\section*{Via profile and optimum fluence in Gaussian laser drilling}

\subsection*{Statement}

A film with a flat surface is drilled by $N$ identical laser pulses that arrive along the surface normal. The distance from the beam axis is $r$, and the depth $z$ is counted from the original surface into the film. Fluence means the energy of one pulse per unit area normal to the beam. Each pulse has the Gaussian fluence
\begin{equation}
F(r)=F_0\exp\!\left(-\frac{2r^2}{w^2}\right),
\label{eq:beam}
\end{equation}
where $F_0$ is the peak fluence and $w$ is the radius at which the fluence has fallen to $1/e^2$ of the peak. The film has the absorption coefficient $A$ and the ablation threshold $F_t$. The peak lies above the threshold, so that
\begin{equation}
L=\ln\frac{F_0}{F_t}
\label{eq:L}
\end{equation}
is positive. Under premises P1 to P5 below, three results hold.

\textbf{Profile.} As long as the crater has not passed through the film, it is a paraboloid of revolution with a sharp rim at the radius $R$:
\begin{equation}
z(r)=
\begin{cases}
\dfrac{N}{A}\left[\ln\dfrac{F_0}{F_t}-\dfrac{2r^2}{w^2}\right], & r\le R,\\[2ex]
0, & r>R,
\end{cases}
\qquad R=w\sqrt{\frac{L}{2}}.
\label{eq:profile}
\end{equation}

\textbf{Optimum fluence.} Let $V$ be the volume of this crater and $E$ the energy of one pulse. The volume removed per unit of incident energy, called the efficiency, is
\begin{equation}
\eta=\frac{V}{NE}=\frac{L^2e^{-L}}{2AF_t}.
\label{eq:eta}
\end{equation}
At fixed $w$ it is greatest at
\begin{equation}
F_0=e^2F_t,\qquad\text{where}\qquad \eta=\eta_{\max}=\frac{2}{e^2AF_t}.
\label{eq:opt}
\end{equation}
At this fluence the rim radius equals $w$, and each pulse deepens the centre by $2/A$.

\textbf{Via ending on a pad.} If a film of thickness $h$ lies on a pad that stops the ablation, and $NL/A>h$, the via has a flat floor of radius
\begin{equation}
r_b=w\sqrt{\frac12\left(L-\frac{Ah}{N}\right)}.
\label{eq:floor}
\end{equation}
The total energy spent in opening a floor of this radius obeys
\begin{equation}
NE\ \ge\ e^2\,\pi r_b^2\,h\,AF_t .
\label{eq:bound}
\end{equation}
Equality holds if and only if $N=Ah$ and $w=\sqrt2\,r_b$, and the peak fluence is then again $e^2F_t$.

\subsection*{Premises}

\begin{description}
\item[P1. Beam.] All pulses have the same axis and the fluence of Eq.~\eqref{eq:beam}. The light travels along rays parallel to the axis, and $w$ has the same value at every depth of the crater.

\item[P2. Absorption.] The film is homogeneous. Along each ray the fluence in the material follows the Beer--Lambert law: over a path $s$ it falls by the factor $e^{-As}$, with $A$ independent of fluence and time. The model has no reflection, refraction or scattering, and the ejected matter takes no energy from the beam.

\item[P3. Threshold.] During a pulse the material stays in place and the absorbed energy stays where it was deposited. After the pulse, each element that has absorbed at least a fixed energy $u_t$ per unit volume is removed, and none of it is redeposited.

\item[P4. No memory.] The material that remains has the same $A$ and $u_t$ as before. Energy that it absorbed from one pulse does not count towards its removal by a later pulse.

\item[P5. Pad.] The film has the uniform thickness $h$. The pad beneath it is not ablated and returns neither light nor heat to the film.
\end{description}

Steps 1 to 5 concern a crater with $NL/A\le h$, on which the pad has no effect. Steps 6 and 7 concern $NL/A>h$.

\subsection*{Proof}

\subsubsection*{Step 1. The depth removed by one pulse}

Consider a narrow tube of rays with cross-section $dS$ that carries the fluence $F$ to the present surface of the film. Let $s$ be the distance along the tube, measured from that surface. By P2 the energy that crosses the level $s$ is $Fe^{-As}\,dS$. The energy absorbed between $s$ and $s+ds$ is the difference of the energies that cross these two levels, and it is deposited in the volume $dS\,ds$. The absorbed energy per unit volume is therefore
\begin{equation}
u(s)=-\frac{d}{ds}\left(Fe^{-As}\right)=AFe^{-As}.
\label{eq:u}
\end{equation}
This density is largest at the surface, where it equals $AF$. By P3 a layer of finite thickness is removed when $AF>u_t$, which identifies the threshold fluence as
\begin{equation}
F_t=\frac{u_t}{A}.
\label{eq:Ft}
\end{equation}
Since $u(s)$ decreases monotonically, the removed material fills an interval $0\le s\le d$ whose end is fixed by $u(d)=u_t$. For $F>F_t$ this condition reads $Fe^{-Ad}=F_t$. Taking the logarithm gives the logarithmic ablation law
\begin{equation}
d(F)=
\begin{cases}
\dfrac1A\ln\dfrac{F}{F_t}, & F>F_t,\\[1.5ex]
0, & F\le F_t.
\end{cases}
\label{eq:law}
\end{equation}
The volume element $dS\,ds$ does not depend on the inclination of the surface through which the tube enters, and by P1 and P2 the rays keep their direction and energy on entering. Within the premises, Eq.~\eqref{eq:law} thus holds on a sloping wall as well as on a flat surface, with $d$ measured parallel to the beam.

\subsubsection*{Step 2. The profile after $N$ pulses}

Let $z_n(r)$ be the depth after $n$ pulses, with $z_0(r)=0$. By P1 the ray at radius $r$ brings the same fluence $F(r)$ to the surface whatever the depth already reached. By P4 it meets the same material at every pulse. Hence
\begin{equation}
z_{n+1}(r)=z_n(r)+d\bigl(F(r)\bigr),
\label{eq:rec}
\end{equation}
and by induction the depth after $N$ pulses is $z(r)=N\,d\bigl(F(r)\bigr)$. The logarithm of Eq.~\eqref{eq:beam} gives
\begin{equation}
\ln\frac{F(r)}{F_t}=L-\frac{2r^2}{w^2}.
\label{eq:logF}
\end{equation}
The right side is positive for $r^2<w^2L/2$, that is, for $r<R$. Inside this radius the first line of Eq.~\eqref{eq:law} applies, and outside it the second. This proves Eq.~\eqref{eq:profile}.

The central depth is $z(0)=NL/A$, and in terms of it the profile is $z(r)=z(0)\,(1-r^2/R^2)$. The number of pulses scales the depth and leaves the rim radius unchanged. The angle $\theta$ between the wall and the plane of the film follows by differentiation:
\begin{equation}
\tan\theta=\left|\frac{dz}{dr}\right|=\frac{4Nr}{Aw^2},\qquad r<R.
\label{eq:slope}
\end{equation}
The wall is steepest at the rim, where $\tan\theta$ tends to $2z(0)/R$.

\subsubsection*{Step 3. Pulse energy and crater volume}

Both quantities are integrals over the plane. Introduce the variable
\begin{equation}
x=\frac{2r^2}{w^2},\qquad 2\pi r\,dr=\frac{\pi w^2}{2}\,dx ,
\label{eq:sub}
\end{equation}
in which the fluence is $F_0e^{-x}$ and the rim lies at $x=L$. The pulse energy includes the light that falls outside the rim, so its integral runs to infinity:
\begin{equation}
E=\int_0^\infty F(r)\,2\pi r\,dr
=\frac{\pi w^2F_0}{2}\int_0^\infty e^{-x}\,dx
=\frac{\pi w^2F_0}{2}=\frac{\pi w^2F_t}{2}\,e^{L}.
\label{eq:E}
\end{equation}
The volume integral ends at the rim:
\begin{equation}
V=\int_0^R z(r)\,2\pi r\,dr
=\frac{\pi w^2N}{2A}\int_0^L (L-x)\,dx
=\frac{\pi w^2NL^2}{4A}.
\label{eq:V}
\end{equation}
This equals $\tfrac12\pi R^2z(0)$, half the volume of the cylinder with the same rim and depth. One factor $L$ comes from the depth and the other from the area within the rim. Every pulse removes the same volume $V_1=V/N$.

Dividing Eq.~\eqref{eq:V} by $N$ times Eq.~\eqref{eq:E} gives
\begin{equation}
\eta=\frac{\pi w^2NL^2}{4A}\cdot\frac{2}{N\pi w^2F_0}
=\frac{L^2}{2AF_0}=\frac{L^2e^{-L}}{2AF_t},
\end{equation}
which is Eq.~\eqref{eq:eta}. Both $N$ and $w$ have cancelled.

\subsubsection*{Step 4. The maximum of the efficiency}

At fixed $w$, raising $F_0$ from $F_t$ to infinity raises $L$ monotonically from zero to infinity, so $\eta$ may be maximised with respect to $L$. Its derivative is
\begin{equation}
\frac{d\eta}{dL}=\frac{L\,(2-L)\,e^{-L}}{2AF_t}.
\label{eq:deriv}
\end{equation}
This is positive for $0<L<2$ and negative for $L>2$. The point $L=2$ is therefore the global maximum, and it is unique. There $F_0=e^2F_t$, and Eq.~\eqref{eq:eta} gives $\eta_{\max}=4e^{-2}/(2AF_t)$, which proves Eq.~\eqref{eq:opt}. Putting $L=2$ in Eqs.~\eqref{eq:profile}, \eqref{eq:E} and \eqref{eq:V} gives
\begin{equation}
R=w,\qquad \frac{z(0)}{N}=\frac2A,\qquad
E=\frac{e^2}{2}\pi w^2F_t,\qquad V_1=\frac{\pi w^2}{A}.
\label{eq:atopt}
\end{equation}
Beyond this point the volume per pulse still grows, as $L^2$, but the pulse energy grows as $e^L$, which is faster in relative terms.

Because $\eta$ depends on the beam through $L$ alone, the same optimum applies when $E$ is fixed and the focus is varied. Solving Eq.~\eqref{eq:E} for $w$ at $L=2$ gives the radius that removes the most material with a given pulse energy:
\begin{equation}
w_{\mathrm{opt}}=\frac1e\sqrt{\frac{2E}{\pi F_t}}.
\label{eq:wopt}
\end{equation}
At the repetition rate $f$ the average power is $P=fE$, and the volume removed per unit time is $fV_1=\eta P$. At a given average power the removal rate is thus also greatest at $L=2$.

The width of the maximum follows from the ratio
\begin{equation}
\frac{\eta}{\eta_{\max}}=\left(\frac L2\right)^2e^{2-L},
\label{eq:ratio}
\end{equation}
which contains no parameter of the film. By Eq.~\eqref{eq:deriv} it rises monotonically from zero to one and then falls monotonically towards zero. It therefore takes each value $q$ between zero and one at two values of $L$, one on either side of $2$, and exceeds $q$ between them.

\subsubsection*{Step 5. Where the pulse energy goes}

The energy of one pulse divides into four parts, written here as fractions of $E$. The first part falls outside the rim and removes nothing:
\begin{equation}
\phi_{\mathrm{out}}=\int_L^\infty e^{-x}\,dx=e^{-L}.
\label{eq:out}
\end{equation}
The second part passes through the removed layer into the material below. By Step 1, every ray inside the rim still carries the fluence $F_t$ at the newly formed surface, so
\begin{equation}
\phi_{\mathrm{below}}=\frac{\pi R^2F_t}{E}=Le^{-L}.
\label{eq:below}
\end{equation}
The third part is the energy that P3 requires for the removal, $u_t$ for each unit of volume:
\begin{equation}
\phi_{\mathrm{use}}=\frac{u_tV_1}{E}=AF_t\,\eta=\frac{L^2}{2}e^{-L}.
\label{eq:use}
\end{equation}
The fourth part is absorbed in the removed layer in excess of $u_t$. Per unit area the layer absorbs $F-F_t$ and requires $u_td=F_t\ln(F/F_t)$. With $y=L-x=\ln(F/F_t)$ the excess per unit area is $F_t(e^y-1-y)$, and
\begin{equation}
\phi_{\mathrm{exc}}=e^{-L}\int_0^L\left(e^y-1-y\right)dy
=1-e^{-L}\left(1+L+\frac{L^2}{2}\right).
\label{eq:exc}
\end{equation}
The four fractions add up to one, as conservation of energy demands. As $L\to0$ the fraction outside the rim tends to one, and as $L\to\infty$ the excess fraction tends to one. These are the two losses that drive the efficiency to zero at the two ends of the range. Differentiating Eq.~\eqref{eq:use} gives $d\phi_{\mathrm{use}}/dL=\phi_{\mathrm{below}}-\phi_{\mathrm{use}}$. At the optimum the energy required for removal therefore equals the energy left beneath the crater, and each is the fraction $2/e^2$ of the pulse.

How does the division of the pulse energy shift as the peak fluence rises? The figure shows the four fractions against $L$, on which alone they depend: the loss outside the rim dominates near the threshold, and the excess in the removed layer dominates at high fluence. Between these regimes $\phi_{\mathrm{use}}$, which is proportional to the efficiency, reaches its maximum of 0.271 at $L=2$, where it crosses $\phi_{\mathrm{below}}$.

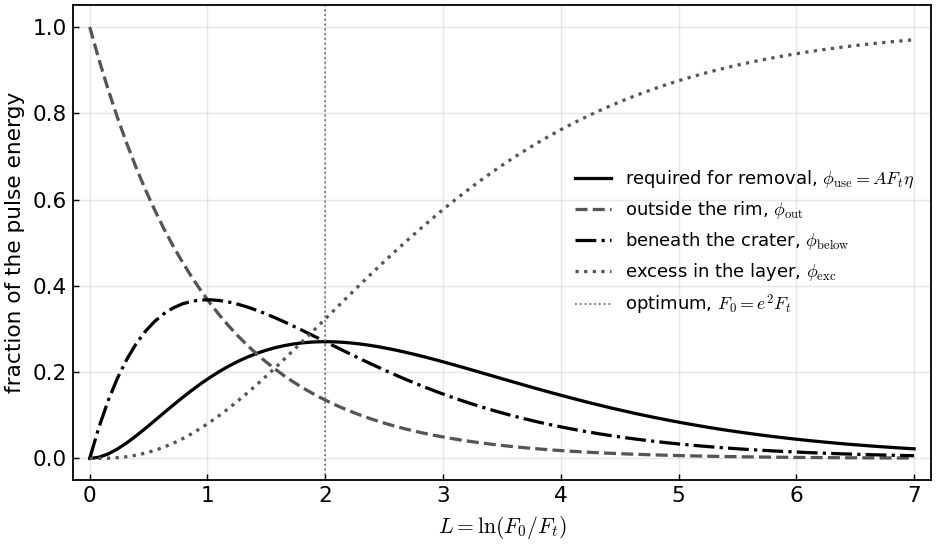

\subsubsection*{Step 6. The via on a pad}

By P5 the pad leaves the energy deposited in the film unchanged and ends the ablation at $z=h$. Equation~\eqref{eq:rec} becomes $z_{n+1}=\min(h,\,z_n+d)$, and induction gives
\begin{equation}
z(r)=\min\bigl[h,\ N\,d\bigl(F(r)\bigr)\bigr].
\label{eq:clip}
\end{equation}
The via is the paraboloid of Eq.~\eqref{eq:profile} cut off at the depth $h$. Its centre reaches the pad with the first pulse for which $N\ge Ah/L$. Solving Eq.~\eqref{eq:profile} for the radius gives the wall radius $\rho$ at the depth $z$:
\begin{equation}
\rho^2(z)=\frac{w^2}{2}\left(L-\frac{Az}{N}\right),\qquad 0\le z\le h.
\label{eq:rho}
\end{equation}
At $z=0$ this is $R^2$. At $z=h$ it is $r_b^2$, which proves Eq.~\eqref{eq:floor}. The difference of the two is
\begin{equation}
R^2-r_b^2=\frac{w^2Ah}{2N}.
\label{eq:taper}
\end{equation}
The ring occupied by the wall, seen from above, thus has an area that is independent of the peak fluence and falls as $1/N$. Further pulses widen the floor towards the fixed rim. Since $\rho^2$ is linear in $z$, the volume of the via is its depth times the mean of its two end areas:
\begin{equation}
V_{\mathrm{via}}=\int_0^h\pi\rho^2(z)\,dz=\frac{\pi h}{2}\left(R^2+r_b^2\right).
\label{eq:Vvia}
\end{equation}

\subsubsection*{Step 7. The least energy for a given floor}

Define two positive numbers,
\begin{equation}
a=\frac{2r_b^2}{w^2},\qquad b=\frac{Ah}{N}.
\label{eq:ab}
\end{equation}
Equation~\eqref{eq:floor} then reads $L=a+b$. Inserting $w^2=2r_b^2/a$ and $N=Ah/b$ into $N$ times Eq.~\eqref{eq:E} gives
\begin{equation}
NE=\frac{Ah}{b}\cdot\frac{\pi r_b^2F_t}{a}\,e^{a+b}
=\pi r_b^2\,h\,AF_t\;\frac{e^a}{a}\;\frac{e^b}{b}.
\label{eq:total}
\end{equation}
For given $r_b$ and $h$, the beam radius sets $a$ and the number of pulses sets $b$, so the last two factors can be minimised separately. The function $e^t/t$ has the derivative $(t-1)e^t/t^2$. For positive $t$ it falls up to $t=1$ and rises thereafter, and its least value is $e$. The product of the two factors is therefore at least $e^2$, which proves Eq.~\eqref{eq:bound}. Equality requires $a=b=1$, that is, $w=\sqrt2\,r_b$ and $N=Ah$, and then $L=2$. If $Ah$ is not a whole number, the same monotonic behaviour makes the best $N$ a positive whole number adjacent to $Ah$, with $L=1+Ah/N$.

If $Ah$ is a whole number and $w$ is prescribed as well as $r_b$, then $a$ is fixed, and the minimum at $b=1$ lies at $L=1+2r_b^2/w^2$. For whole $Ah$, the least energy for a prescribed floor thus calls for $L=2$, the value that maximises the efficiency $\eta$ of a crater that has not reached the pad (Step 4), if and only if $w=\sqrt2\,r_b$.

For the via with $a=b=1$, the rim satisfies $R^2=2r_b^2$, and Eq.~\eqref{eq:Vvia} gives $V_{\mathrm{via}}=\tfrac32\pi r_b^2h$. Its overall efficiency is
\begin{equation}
\frac{V_{\mathrm{via}}}{NE}=\frac{3}{2e^2AF_t}=\frac34\,\eta_{\max}.
\label{eq:threequarter}
\end{equation}
It lies below $\eta_{\max}$ because the pad cuts off the part of the paraboloid deeper than $z=h$, which holds a quarter of its volume.

\subsection*{Numerical illustration: a liquid crystal polymer film}

A liquid crystal polymer film of thickness $h$ = 25 $\mu$m on a metal pad is drilled at a wavelength of 266 nm, with a beam radius $w$ = 20 $\mu$m and a repetition rate $f$ = 50 kHz. The film is represented by a model that obeys P1 to P5, with the assumed parameters $A$ = 4 $\mu$m$^{-1}$ and $F_t$ = 0.1 J/cm$^2$. The wavelength enters through these two parameters. All values below belong to this model and are not measured properties of the polymer.

By Eq.~\eqref{eq:Ft} the threshold energy density is $u_t$ = 4 kJ/cm$^3$. The optimum peak fluence is $e^2F_t$ = 0.739 J/cm$^2$, which requires pulses of 4.64 $\mu$J and an average power of 0.232 W. The greatest efficiency is $\eta_{\max}$ = 67.7 $\mu$m$^3$/$\mu$J. The table compares the optimum, $L=2$, with three other fluences at the same beam radius, before the pad is reached.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$L$ & $F_0$ & $E$ & $2R$ & $z(0)/N$ & $V_1$ & $\eta$ \\
 & (J/cm$^2$) & ($\mu$J) & ($\mu$m) & ($\mu$m) & ($\mu$m$^3$) & ($\mu$m$^3$/$\mu$J) \\
\hline
1 & 0.272 & 1.71 & 28.3 & 0.250 & 79 & 46.0 \\
2 & 0.739 & 4.64 & 40 & 0.500 & 314 & 67.7 \\
3 & 2.01 & 12.6 & 49.0 & 0.750 & 707 & 56.0 \\
4 & 5.46 & 34.3 & 56.6 & 1 & 1257 & 36.6 \\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:ratio} the efficiency stays above the fraction $q$ = 0.9 of its maximum for $L$ between 1.42 and 2.72, that is, for peak fluences between 0.413 and 1.52 J/cm$^2$. At the optimum, Step 5 divides each pulse into 0.628 $\mu$J outside the rim, 1.26 $\mu$J beneath the crater, 1.26 $\mu$J required for removal and 1.50 $\mu$J of excess in the removed layer.

At $L=2$ the centre reaches the pad after 50 pulses. After $N=Ah$ = 100 pulses, delivered in 2 ms, the via has an entrance diameter of 40 $\mu$m and a floor diameter of 28.3 $\mu$m. By Eq.~\eqref{eq:slope} its wall is inclined to the plane of the film by 78.7 degrees at the entrance and by 74.2 degrees at the floor. Here $a=b=1$, so the total energy of 464 $\mu$J is the least that opens this floor in the model.

With the same beam radius and $L=3$, the same floor is opened by 50 pulses, since $a=1$ and $b=2$. The entrance then widens to 49.0 $\mu$m, and the total energy rises to 631 $\mu$J. Halving the number of pulses in this way costs the factor $e/2$ = 1.36 in energy, in agreement with Eq.~\eqref{eq:total}.